# Hildebrand conditions for lattice potentials at finite temperature

## Statement

**Conventions.** All extensive quantities refer to one ion pair. $V$ is the volume, $T$ the absolute temperature, $P$ the hydrostatic pressure, $\beta=V^{-1}(\partial V/\partial T)_P$ the volume expansion coefficient and $B_T=-V(\partial P/\partial V)_T$ the isothermal bulk modulus. $U_L(V)$ is the static lattice energy. Zero-point energy belongs to the vibrational energy $U_{\rm vib}$.

**Premises.** The crystal is in equilibrium under hydrostatic pressure, its free energy is smooth with $B_T>0$, and its internal energy is $U=U_L(V)+U_{\rm vib}$.

**Result 1 (Hildebrand conditions).** If $U_{\rm vib}$ depends on temperature alone, then

$$\frac{dU_L}{dV}=T\beta B_T-P, \tag{1}$$

$$V\frac{d^2U_L}{dV^2}=B_T-T\left[\left(\frac{\partial B_T}{\partial T}\right)_P+\beta B_T\left(\frac{\partial B_T}{\partial P}\right)_T\right]. \tag{2}$$

If $U_{\rm vib}$ also depends on volume, the right sides acquire the further terms $-(\partial U_{\rm vib}/\partial V)_T$ and $-V(\partial^2U_{\rm vib}/\partial V^2)_T$, respectively.

**Result 2 (Debye–Grüneisen form).** For a Debye solid whose Debye temperature varies as $\theta\propto V^{-\gamma}$ with constant $\gamma$, the complete conditions are

$$\frac{dU_L}{dV}=\frac{\gamma U_{\rm vib}}{V}-P,\qquad
V\frac{d^2U_L}{dV^2}=B_T+\frac{\gamma^2TC_V-\gamma(1+\gamma)U_{\rm vib}}{V}, \tag{3}$$

where $C_V=(\partial U_{\rm vib}/\partial T)_V$.

**Result 3 (potential parameters).** Let a rock-salt crystal have nearest-neighbour distance $R$ and the Born–Mayer energy

$$U_L=-\frac{A}{R}+6\lambda e^{-R/\rho},\qquad A=\frac{Me^2}{4\pi\varepsilon_0},$$

with Madelung constant $M$. Write $\Pi=dU_L/dV$ and $K=V\,d^2U_L/dV^2$. Then

$$\frac{R}{\rho}=\frac{2A+12R^4\Pi+18R^4K}{A-6R^4\Pi},\qquad
\lambda=\frac{\rho}{6}\,e^{R/\rho}\left(\frac{A}{R^2}-6R^2\Pi\right), \tag{4}$$

provided that numerator and denominator of the first fraction are positive.

## Proof of Result 1

**First derivative.** The free energy $F=U-TS$ obeys $dF=-S\,dT-P\,dV$. Equality of its mixed derivatives gives $(\partial S/\partial V)_T=(\partial P/\partial T)_V$. Differentiating $U=F+TS$ at fixed $T$ therefore gives

$$\left(\frac{\partial U}{\partial V}\right)_T=T\left(\frac{\partial P}{\partial T}\right)_V-P.$$

The cyclic rule turns the derivative on the right into measurable coefficients:

$$\left(\frac{\partial P}{\partial T}\right)_V=-\frac{(\partial V/\partial T)_P}{(\partial V/\partial P)_T}=\frac{\beta V}{V/B_T}=\beta B_T.$$

With $U=U_L+U_{\rm vib}$ this becomes

$$\frac{dU_L}{dV}=T\beta B_T-P-\left(\frac{\partial U_{\rm vib}}{\partial V}\right)_T. \tag{5}$$

The last term vanishes if $U_{\rm vib}$ depends on temperature alone, which proves (1).

**Second derivative.** Apply $V(\partial/\partial V)_T$ to (5). The pressure term gives $-V(\partial P/\partial V)_T=B_T$. In the thermal term the order of differentiation may be exchanged, and $V$ is constant in the temperature derivative:

$$TV\frac{\partial}{\partial V}\left(\frac{\partial P}{\partial T}\right)_V
=T\frac{\partial}{\partial T}\left[V\left(\frac{\partial P}{\partial V}\right)_T\right]_V
=-T\left(\frac{\partial B_T}{\partial T}\right)_V.$$

Hence

$$V\frac{d^2U_L}{dV^2}=B_T-T\left(\frac{\partial B_T}{\partial T}\right)_V-V\left(\frac{\partial^2U_{\rm vib}}{\partial V^2}\right)_T. \tag{6}$$

Regard $B_T$ as a function of $T$ and $P$. The chain rule at constant volume reads

$$\left(\frac{\partial B_T}{\partial T}\right)_V=\left(\frac{\partial B_T}{\partial T}\right)_P+\left(\frac{\partial B_T}{\partial P}\right)_T\left(\frac{\partial P}{\partial T}\right)_V,$$

and its last factor is $\beta B_T$. Insertion into (6), with the last term of (6) zero, proves (2). $\square$

## Proof of Result 2

An ion pair has six vibrational modes. In the Debye spectrum their energies are $\hbar\omega=s k_B\theta$, where $s$ runs from 0 to 1 with normalized weight $3s^2$. With $x=\theta/T$ the vibrational free energy is

$$F_{\rm vib}=6k_BT f(x),\qquad f(x)=3\int_0^1 s^2\ln\left(2\sinh\frac{xs}{2}\right)ds.$$

From $U_{\rm vib}=F_{\rm vib}-T(\partial F_{\rm vib}/\partial T)_V$ and $T\,\partial x/\partial T=-x$ follows

$$U_{\rm vib}=6k_BT\,e(x),\qquad e(x)=xf'(x)=3\int_0^1 s^2\,h\coth h\,ds,\qquad h=\frac{xs}{2}.$$

Since $V\,dx/dV=-\gamma x$ at fixed $T$, the vibrational pressure is

$$P_{\rm vib}=-\left(\frac{\partial F_{\rm vib}}{\partial V}\right)_T=\frac{6k_BT\gamma xf'}{V}=\frac{\gamma U_{\rm vib}}{V}.$$

The total pressure is $P=-dU_L/dV+P_{\rm vib}$, which is the first condition in (3).

For the second, note that $C_V=6k_B(e-xe')$. Therefore

$$V\left(\frac{\partial U_{\rm vib}}{\partial V}\right)_T=-6k_BT\gamma xe'=\gamma(TC_V-U_{\rm vib}).$$

Applying $-V(\partial/\partial V)_T$ to the total pressure now gives

$$B_T=V\frac{d^2U_L}{dV^2}-\frac{\gamma^2(TC_V-U_{\rm vib})-\gamma U_{\rm vib}}{V},$$

and solving for the lattice term gives the second condition in (3). $\square$

**Hildebrand terms in the same model.** Differentiating $P_{\rm vib}$ and the vibrational part of $B_T$ with respect to temperature at fixed volume yields

$$T\beta B_T=\frac{\gamma TC_V}{V},\qquad
T\left(\frac{\partial B_T}{\partial T}\right)_V=\frac{\gamma TC_V-\gamma^2T^2(\partial C_V/\partial T)_V}{V}. \tag{7}$$

The heat capacity and its temperature derivative follow from $e(x)$:

$$\frac{C_V}{6k_B}=c(x)=3\int_0^1s^2\frac{h^2}{\sinh^2h}\,ds,$$

$$\frac{T}{6k_B}\left(\frac{\partial C_V}{\partial T}\right)_V=w(x)=6\int_0^1s^2\frac{h^2}{\sinh^2h}(h\coth h-1)\,ds.$$

For $x\to0$, $e$ and $c$ tend to 1 and $w$ tends to 0. Then $U_{\rm vib}\to6k_BT$, the premise of Result 1 is met, and (3) reduces to (1) and (2). At finite $x$ the zero-point and thermal energies depend on volume through $\theta$, so (3) replaces the Hildebrand conditions.

## Proof of Result 3

The rock-salt volume per ion pair is $V=2R^3$, so $dV/dR=6R^2$. The chain rule gives

$$\frac{dU_L}{dR}=6R^2\Pi,\qquad
\frac{d^2U_L}{dR^2}=12R\,\Pi+36R^4\frac{K}{V}=12R\,\Pi+18RK.$$

Differentiating the Born–Mayer energy and isolating its repulsive terms gives

$$\frac{6\lambda}{\rho}e^{-R/\rho}=\frac{A}{R^2}-6R^2\Pi,\qquad
\frac{6\lambda}{\rho^2}e^{-R/\rho}=\frac{2A}{R^3}+12R\,\Pi+18RK.$$

Dividing the second equation by the first and multiplying by $R$ gives $R/\rho$. The first equation then gives $\lambda$. $\square$

Substituting the first repulsive equation into the energy also gives

$$U_L=-\frac{A}{R}+\rho\left(\frac{A}{R^2}-6R^2\Pi\right). \tag{8}$$

The Madelung constant follows from Benson's series over positive odd integers,

$$M=12\pi\sum_{m,n\ \rm odd}\operatorname{sech}^2\left(\frac{\pi}{2}\sqrt{m^2+n^2}\right).$$

## Illustration: LiF at 298 K

Take $P=0$ and the compiled values $a=$ 4.028 Å (Compression behavior of lithium fluoride), $C_{11}=$ 113.55 GPa and $C_{12}=$ 47.6 GPa (Oses 2018), and $\theta=$ 732 K (Råsander 2015). The model assumes that the elastic constants are isothermal values at 298 K, that $\theta$ belongs to the stated volume, and that $\gamma=$ 1.6. The fitted parameters below are therefore those of the model.

The geometry gives $R=a/2=$ 2.01 Å and $V=a^3/4=$ 16.3 Å³. Cubic symmetry gives $B_T=(C_{11}+2C_{12})/3=$ 69.6 GPa. The series gives $M=$ 1.74756.

At $x=\theta/T=$ 2.46, the integrals are $e=$ 1.28, $c=$ 0.753 and $w=$ 0.402. The pressure scale is $6k_BT/V=$ 1.51 GPa. From (7), the model's expansion coefficient is $\beta=$ 8.78 × 10⁻⁵ K⁻¹.

Three pairs $(\Pi,K)$ are inserted into (4) and (8). The static fit sets $\Pi=0$ and $K=B_T$. The Hildebrand fit uses (1) and (2), evaluated with (7). The Debye–Grüneisen fit uses (3).

| Fit | $\Pi$ (GPa) | $K$ (GPa) | $\rho$ (Å) | $\lambda$ (eV) | $U_L$ (eV per ion pair) |
|---|---:|---:|---:|---:|---:|
| Static | 0 | 69.6 | 0.283 | 359 | −10.7 |
| Hildebrand | 1.82 | 69.3 | 0.268 | 486 | −10.9 |
| Debye–Grüneisen | 3.10 | 64.4 | 0.270 | 444 | −10.9 |

Both finite-temperature fits give a smaller $\rho$ and a larger $\lambda$ than the static fit. The Hildebrand slope is the fraction $c/e=$ 0.587 of the Debye–Grüneisen slope, because condition (1) omits the volume dependence of $U_{\rm vib}$. For this model below its Debye temperature, the consistent parameters are $\rho=$ 0.270 Å and $\lambda=$ 444 eV.

The reduction of the first condition in (3) to condition (1) for $x\to0$ is illustrated by plotting $\Pi+P$ from both against temperature, with $V=$ 16.3 Å³, $\theta=$ 732 K and $\gamma=$ 1.6 held fixed. The two curves draw together as the temperature rises. On cooling, the Hildebrand term vanishes, whereas the Debye–Grüneisen term levels off at its zero-point value.

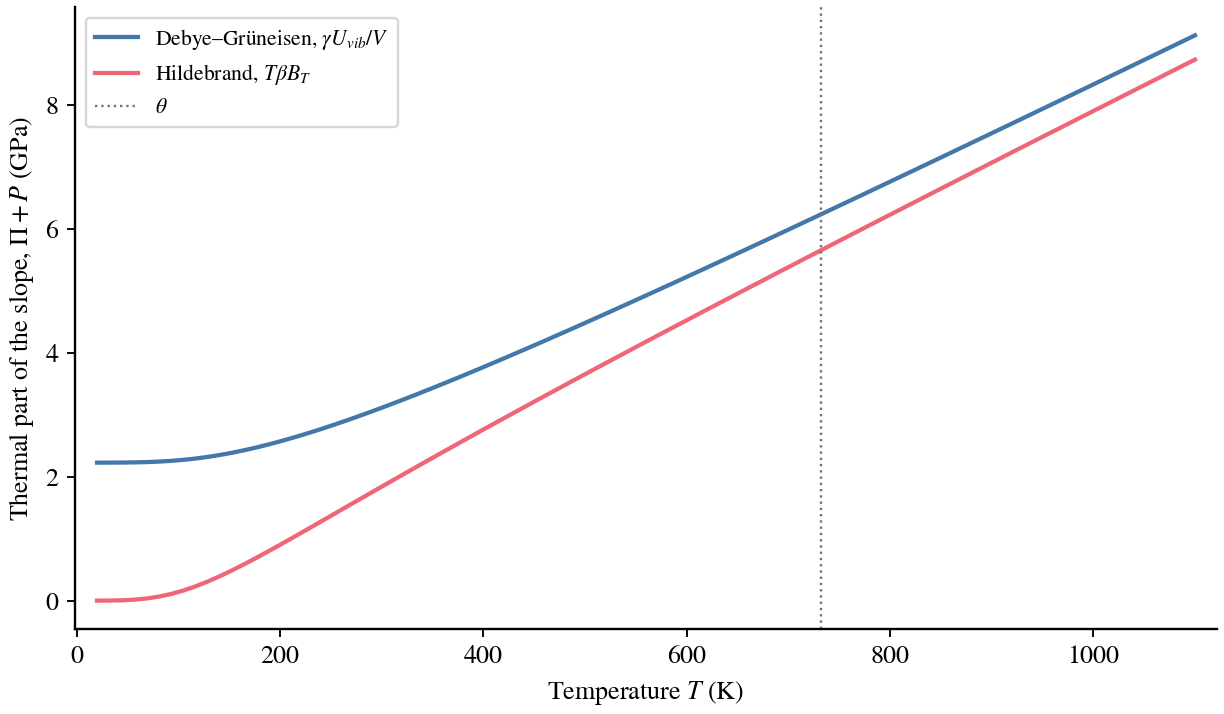

